Dear colleague,

For a thermal conductivity that falls as the inverse of the absolute temperature, the steady temperature of your clamp transistor is $T=T_0\exp(\Delta T_0/T_0)$, where $T_0$ is the temperature of the heat sink and $\Delta T_0$ is the rise calculated with the conductivity held at its sink value. I derive this formula from four premises, work out $\Delta T_0$ for a rectangular heat source, bound the distance from the steady state at a given time in the pulse, and then put in numbers for a model clamp.

\paragraph{Premises.}
First, the body is a connected, homogeneous and isotropic solid at rest, in which the heat flux $\mathbf J$ obeys Fourier's law with a conductivity inversely proportional to the temperature:
\begin{equation}
\mathbf J=-k(T)\,\nabla T,\qquad k(T)=k_0\,\frac{T_0}{T}.
\label{eq:law}
\end{equation}
All temperatures are absolute, and $k_0=k(T_0)$ is the conductivity at the temperature of the sink.

Second, the heating is prescribed. Heat is released in the volume with power density $q(\mathbf r)$, or enters through the surface with power per area $f(\mathbf r)$, and neither function depends on the temperature. By fixed power I mean that both the total power $P$ and its distribution in space are fixed.

Third, the boundary consists of a sink $S_0$, held at $T_0$, and a remainder $S_1$, through which the inward flux is $f$. An insulated surface is a part of $S_1$ with $f=0$. For an unbounded body with sources confined to a bounded region, the sink is at infinity: there I require $T-T_0$ to fall at least as fast as $1/r$ and its gradient at least as fast as $1/r^2$, with $r$ the distance from the sources.

Fourth, the state is steady, so that no energy is being stored and conservation of energy reads $\nabla\cdot\mathbf J=q$. With $\mathbf n$ the outward normal, the inward flux at the surface is $-\mathbf J\cdot\mathbf n=k\,\partial T/\partial n$. The problem to be solved is therefore
\begin{equation}
\nabla\cdot\bigl[k(T)\nabla T\bigr]=-q,\qquad
T\big|_{S_0}=T_0,\qquad
k(T)\,\frac{\partial T}{\partial n}\bigg|_{S_1}=f.
\label{eq:true}
\end{equation}

The constant-conductivity rise $\Delta T_0(\mathbf r)$ is defined as the solution for the same body, the same sources and the same sink, with $k(T)$ replaced by $k_0$:
\begin{equation}
k_0\nabla^2\Delta T_0=-q,\qquad
\Delta T_0\big|_{S_0}=0,\qquad
k_0\,\frac{\partial\,\Delta T_0}{\partial n}\bigg|_{S_1}=f.
\label{eq:lin}
\end{equation}
The task is to express the solution of the nonlinear problem \eqref{eq:true} through that of the linear problem \eqref{eq:lin}.

\paragraph{The change of variable.}
The conductivity enters \eqref{eq:true} through the product $k(T)\nabla T$, and this product is the gradient of the integral of $k$ over temperature. I therefore introduce the Kirchhoff variable
\begin{equation}
\theta(T)=\frac{1}{k_0}\int_{T_0}^{T}k(T')\,dT',
\label{eq:kirch}
\end{equation}
which has the dimension of a temperature and vanishes at $T=T_0$. Its derivative $d\theta/dT=k(T)/k_0$ is positive, so each value of $\theta$ belongs to a single temperature. Because the body is homogeneous, $\theta$ depends on position through $T(\mathbf r)$ alone, and the chain rule gives
\begin{equation}
k_0\nabla\theta=k(T)\nabla T=-\mathbf J.
\label{eq:flux}
\end{equation}

Now take the three parts of \eqref{eq:true} in turn. The divergence of \eqref{eq:flux} turns the differential equation into $k_0\nabla^2\theta=-q$. On the sink the two limits of the integral \eqref{eq:kirch} coincide, so $\theta=0$ there. On the rest of the boundary the normal component of \eqref{eq:flux} turns the flux condition into $k_0\,\partial\theta/\partial n=f$. Together these read
\begin{equation}
k_0\nabla^2\theta=-q,\qquad
\theta\big|_{S_0}=0,\qquad
k_0\,\frac{\partial\theta}{\partial n}\bigg|_{S_1}=f.
\label{eq:theta}
\end{equation}
By the second premise $q$ and $f$ are the same functions here as in \eqref{eq:lin}. Thus $\theta$ and $\Delta T_0$ obey the same equation with the same boundary conditions.

To show that they are equal, form the difference $w=\theta-\Delta T_0$. It satisfies $\nabla^2w=0$ in the body, $w=0$ on $S_0$ and $\partial w/\partial n=0$ on $S_1$. The divergence theorem applied to $w\nabla w$ gives
\begin{equation}
\int|\nabla w|^2\,dV=\oint w\,\frac{\partial w}{\partial n}\,dS-\int w\,\nabla^2w\,dV=0,
\label{eq:unique}
\end{equation}
since one factor of the surface integrand vanishes on each part of the boundary. In an unbounded body there is also a distant surface of radius $r$; its area grows as $r^2$ while the integrand falls at least as fast as $1/r^3$, so its contribution tends to zero. Hence $\nabla w=0$, and $w$ is constant in the connected body. The constant is zero because $w$ vanishes at the sink. We have found
\begin{equation}
\frac{1}{k_0}\int_{T_0}^{T(\mathbf r)}k(T')\,dT'=\Delta T_0(\mathbf r).
\label{eq:general}
\end{equation}

\paragraph{The exponential.}
Insert the conductivity of \eqref{eq:law} into the left side of \eqref{eq:general}. The factor $k_0$ cancels and the integral is a logarithm:
\begin{equation}
\theta=T_0\int_{T_0}^{T}\frac{dT'}{T'}=T_0\ln\frac{T}{T_0}.
\label{eq:log}
\end{equation}
Setting this equal to $\Delta T_0$, dividing by $T_0$ and exponentiating gives the result,
\begin{equation}
T(\mathbf r)=T_0\exp\!\left[\frac{\Delta T_0(\mathbf r)}{T_0}\right].
\label{eq:result}
\end{equation}
Conversely, the gradient of \eqref{eq:result} is $\nabla T=(T/T_0)\nabla\Delta T_0$, so that $k(T)\nabla T=k_0\nabla\Delta T_0$, and each part of \eqref{eq:true} follows from the corresponding part of \eqref{eq:lin}. A solution of the linear problem therefore supplies a solution of the nonlinear one, and \eqref{eq:unique} shows that there is no second. Equation \eqref{eq:result} holds point by point, for any shape of body and source that meets the four premises, and no expansion in $\Delta T_0/T_0$ has been made.

\paragraph{Consequences for your measurements.}
The equality $k(T)\nabla T=k_0\nabla\Delta T_0$ says that the heat flux is the same in the two problems at every point. Since $T$ is an increasing function of $\Delta T_0$, the isothermal surfaces also keep their shapes and the hottest point keeps its position. What changes is the temperature attached to each isotherm. The series of the exponential gives
\begin{equation}
T-T_0=\Delta T_0+\frac{\Delta T_0^{\,2}}{2T_0}+\frac{\Delta T_0^{\,3}}{6T_0^{\,2}}+\cdots,
\label{eq:series}
\end{equation}
in which every term is positive for $\Delta T_0>0$. The constant-conductivity calculation thus underestimates the temperature at each heated point.

Suppose you vary the power while keeping the shape of the source. Problem \eqref{eq:lin} is linear, so the rise it gives at the hottest point is $R_0P$, with a thermal resistance $R_0$ that does not depend on $P$. The true peak temperature $T_{\mathrm p}$ and its slope are then
\begin{equation}
T_{\mathrm p}=T_0\exp\!\left(\frac{R_0P}{T_0}\right),\qquad
\frac{dT_{\mathrm p}}{dP}=R_0\,\frac{T_{\mathrm p}}{T_0}.
\label{eq:peak}
\end{equation}
A plot of $\ln(T_{\mathrm p}/T_0)$ against $P$ is a straight line through the origin with slope $R_0/T_0$. For finite $R_0$ the peak temperature is finite at every finite power, so under these premises there is no power at which the steady state ceases to exist.

If you impose a limit $T_*>T_0$ on the peak temperature, inverting \eqref{eq:peak} gives the power $P_*$ at which it is reached. The constant-conductivity calculation would give $P_{\mathrm{lin}}=(T_*-T_0)/R_0$ instead, and the two compare as
\begin{equation}
P_*=\frac{T_0}{R_0}\ln\frac{T_*}{T_0},\qquad
\frac{P_*}{P_{\mathrm{lin}}}=\frac{\ln(T_*/T_0)}{T_*/T_0-1}.
\label{eq:limit}
\end{equation}
The ratio is below one because $\ln y<y-1$ for $y>1$. It contains no property of the geometry, since $R_0$ has cancelled.

For two fingers of a transistor, each with its own fixed power, the linear rises add. If the first finger alone produces the true temperature $T_1$ at some point and the second alone produces $T_2$, then \eqref{eq:result} gives $T=T_1T_2/T_0$ for both together, or
\begin{equation}
T-T_0=(T_1-T_0)+(T_2-T_0)+\frac{(T_1-T_0)(T_2-T_0)}{T_0}.
\label{eq:two}
\end{equation}
Adding two separately measured rises omits the last term, which is positive.

\paragraph{A rectangular source.}
I model the substrate as the half-space $z>0$, with the sink at infinity and no heating in the volume. The dissipating region of the clamp is a rectangle $|x|<a/2$, $|y|<b/2$ on the surface, through which the uniform flux $f=P/(ab)$ enters. The rest of the surface is insulated.

An element of this source with power $dP$ sends its heat radially through hemispheres of area $2\pi s^2$, where $s$ is the distance from the element. Radial flow has no component across the plane $z=0$, as the insulated surface requires. With constant conductivity the radial temperature gradient is $-dP/(2\pi k_0s^2)$, and integration inward from infinity gives the rise $dP/(2\pi k_0s)$. Adding the elements, as the linearity of \eqref{eq:lin} allows, gives
\begin{equation}
\Delta T_0(x,y,z)=\frac{P}{2\pi k_0ab}\int_{-a/2}^{a/2}\!dx'\int_{-b/2}^{b/2}\!
\frac{dy'}{\sqrt{(x-x')^2+(y-y')^2+z^2}}.
\label{eq:rect}
\end{equation}

The maximum lies at the centre of the rectangle. Indeed, the integrand decreases with the depth $z$. As a function of $x-x'$ it is an even function $g$ that decreases away from zero, so the derivative of the $x'$ integral with respect to $x$ is $g(x+a/2)-g(x-a/2)$, which is negative for $x>0$ and positive for $x<0$. The same argument applies to $y$.

At the centre use polar coordinates $\rho,\phi$ in the surface, in which the factor $1/\rho$ of the integrand cancels the factor $\rho$ of the area element. A diagonal cuts each quadrant of the rectangle into two triangles. In the triangle bounded by $x'=a/2$, the radius runs up to $a/(2\cos\phi)$ and the angle up to $\arctan(b/a)$, so this triangle contributes
\begin{equation}
\int_0^{\arctan(b/a)}\frac{a\,d\phi}{2\cos\phi}=\frac a2\,\operatorname{arsinh}\frac ba.
\label{eq:triangle}
\end{equation}
The other triangle gives the same expression with $a$ and $b$ interchanged. Summing over the four quadrants and multiplying by the prefactor of \eqref{eq:rect} yields $\Delta T_0=R_0P$ at the centre, with
\begin{equation}
R_0=\frac{1}{\pi k_0}\left[\frac1b\operatorname{arsinh}\frac ba+\frac1a\operatorname{arsinh}\frac ab\right].
\label{eq:R0}
\end{equation}

\paragraph{The steady part of the pulse.}
To apply the fourth premise to a pulse, we need the time after which the temperature lies within a chosen tolerance of its steady value. Let the half-space be at $T_0$ until the constant power $P$ is switched on at $t=0$, and assume a constant heat capacity per volume $C$. In this part I write $T_{\mathrm s}(\mathbf r)$ for the steady temperature \eqref{eq:result}. The energy balance is $C\,\partial T/\partial t=\nabla\cdot[k(T)\nabla T]$. The chain rule gives $k_0\,\partial\theta/\partial t=k(T)\,\partial T/\partial t$, and with \eqref{eq:flux} the balance becomes
\begin{equation}
\frac{1}{D}\,\frac{\partial\theta}{\partial t}=\nabla^2\theta,\qquad
D=\frac{k(T)}{C},
\label{eq:transient}
\end{equation}
with the boundary conditions of \eqref{eq:theta}.

I bound the solution with the maximum principle for parabolic equations. Let a bounded function $h$ satisfy $D^{-1}\partial h/\partial t-\nabla^2h\ge0$, where $D(\mathbf r,t)$ is positive and bounded, and let it have zero normal derivative on the surface and vanish at infinity. The principle states that if $h\ge0$ initially, then $h\ge0$ at later times.

Take first $h=\Delta T_0-\theta$. It satisfies the differential condition with equality, the surface fluxes of its two terms cancel, and it starts from $\Delta T_0\ge0$. Hence $\theta\le\Delta T_0$ throughout the pulse. The temperature therefore does not exceed $T_{\mathrm p}$, and the diffusivity is nowhere smaller than
\begin{equation}
D_{\mathrm m}=\frac{k_0T_0}{C\,T_{\mathrm p}}.
\label{eq:Dm}
\end{equation}

Next let $u$ solve \eqref{eq:transient} with the constant diffusivity $D_{\mathrm m}$ and with the same initial and boundary conditions as $\theta$. It is the sum over the source elements
\begin{equation}
u(\mathbf r,t)=\int\frac{dP}{2\pi k_0s}\,\operatorname{erfc}\frac{s}{2\sqrt{D_{\mathrm m}t}},
\label{eq:u}
\end{equation}
because each term solves that linear equation, vanishes as $t\to0$ and carries the power $dP$ through a small hemisphere around its element. Each term also increases with time. For $h=\theta-u$ we then have
\begin{equation}
\frac1D\,\frac{\partial h}{\partial t}-\nabla^2h=
\left(\frac{1}{D_{\mathrm m}}-\frac1D\right)\frac{\partial u}{\partial t}\ge0,
\label{eq:compare}
\end{equation}
with $h=0$ initially and zero normal derivative on the surface, so $\theta\ge u$.

The difference $\Delta T_0-u$ is the integral \eqref{eq:u} with the error function in place of its complement. Since $\operatorname{erf}y\le2y/\sqrt\pi$ for $y\ge0$, the distance $s$ cancels in the bound, the elements $dP$ add up to $P$, and
\begin{equation}
0\le\Delta T_0-\theta\le\delta(t),\qquad
\delta(t)=\frac{P}{2\pi k_0\sqrt{\pi D_{\mathrm m}t}}.
\label{eq:delta}
\end{equation}
The relation \eqref{eq:log} between $\theta$ and $T$ holds at each instant, so at every point
\begin{equation}
T_{\mathrm s}(\mathbf r)\,e^{-\delta(t)/T_0}\le T(\mathbf r,t)\le T_{\mathrm s}(\mathbf r).
\label{eq:bracket}
\end{equation}
Because $e^{-y}\ge1-y$, the absolute temperature is within a fraction $\varepsilon$ of its steady value once $\delta\le\varepsilon T_0$. This is the case for
\begin{equation}
t\ge t_\varepsilon=\frac{P^2}{4\pi^3k_0^2\,T_0^2\,\varepsilon^2D_{\mathrm m}},
\label{eq:time}
\end{equation}
and I call this interval the steady part of the pulse.

\paragraph{A model silicon clamp.}
Let your clamp carry 0.1~A at 4~V for $t=0.1$~ms, so that $P=0.40$~W, with the sink at $T_0=300$~K. I assume that all this power enters a rectangle with $a=20~\mu$m and $b=1~\mu$m. For $k_0$ I take the compiled conductivity of silicon, 130~W/(m\,K) (Ioffe Institute). That value comes without a stated temperature, and I assume that it holds at $T_0$. The inverse-temperature law \eqref{eq:law} and the heat capacity $C=1.6$~J/(cm$^3$\,K) are also assumed, so the figures that follow are those of the model.

Equation \eqref{eq:R0} gives $R_0=574$~K/W. The constant-conductivity rise at the centre is $\Delta T_0=230$~K, which would put the peak at 530~K. The exponent in \eqref{eq:result} is $\Delta T_0/T_0=0.765$, and the true steady peak temperature is
\begin{equation}
T_{\mathrm p}=T_0\exp(0.765)=645~\mathrm{K}.
\label{eq:number}
\end{equation}
The rise of 345~K is 1.50 times the constant-conductivity value. The conductivity at the centre has fallen to 60.5~W/(m\,K), and by \eqref{eq:peak} the peak temperature now grows with power at the rate of 1.23~K/mW.

The smallest diffusivity is $D_{\mathrm m}=0.378$~cm$^2$/s. For a tolerance $\varepsilon=0.02$, equation \eqref{eq:time} gives $t_\varepsilon=0.0561$~ms, which is shorter than the pulse. At the end of the pulse $\delta=4.5$~K, and \eqref{eq:bracket} places the temperature of the centre between 635~K and 645~K.

Suppose finally that you set a limit of $T_*=600$~K. The constant-conductivity calculation would allow a steady power of 0.523~W, whereas \eqref{eq:limit} allows 0.362~W, a fraction 0.693 of it. The applied power lies between the two: with constant conductivity the model clamp would stay below your limit, and with the falling conductivity it exceeds the limit by at least 35~K at the end of the pulse.

The inversion that leads from \eqref{eq:peak} to \eqref{eq:limit} can be read off the figure, where I plot the steady peak temperature $T_0\exp(R_0P/T_0)$ and its constant-conductivity value $T_0+R_0P$ against the power, with $T_0=300$~K and $R_0=574$~K/W held fixed. The two curves leave $T_0$ with the same slope, but the exponential bends upward and reaches your limit at $P_*$, well before the straight line does at $P_{\mathrm{lin}}$. At the applied 0.40~W they lie on opposite sides of the limit, at 645~K and 530~K.

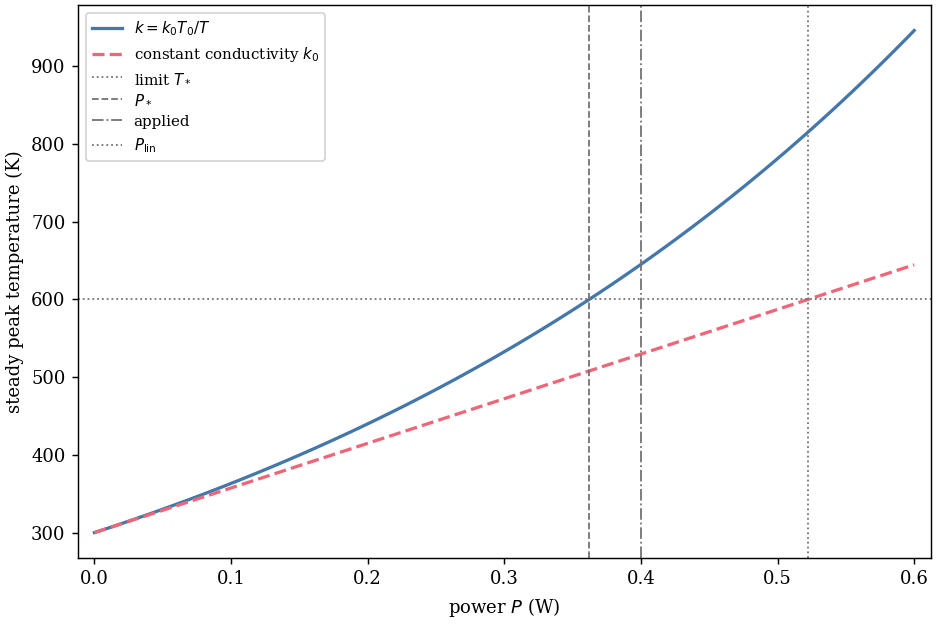

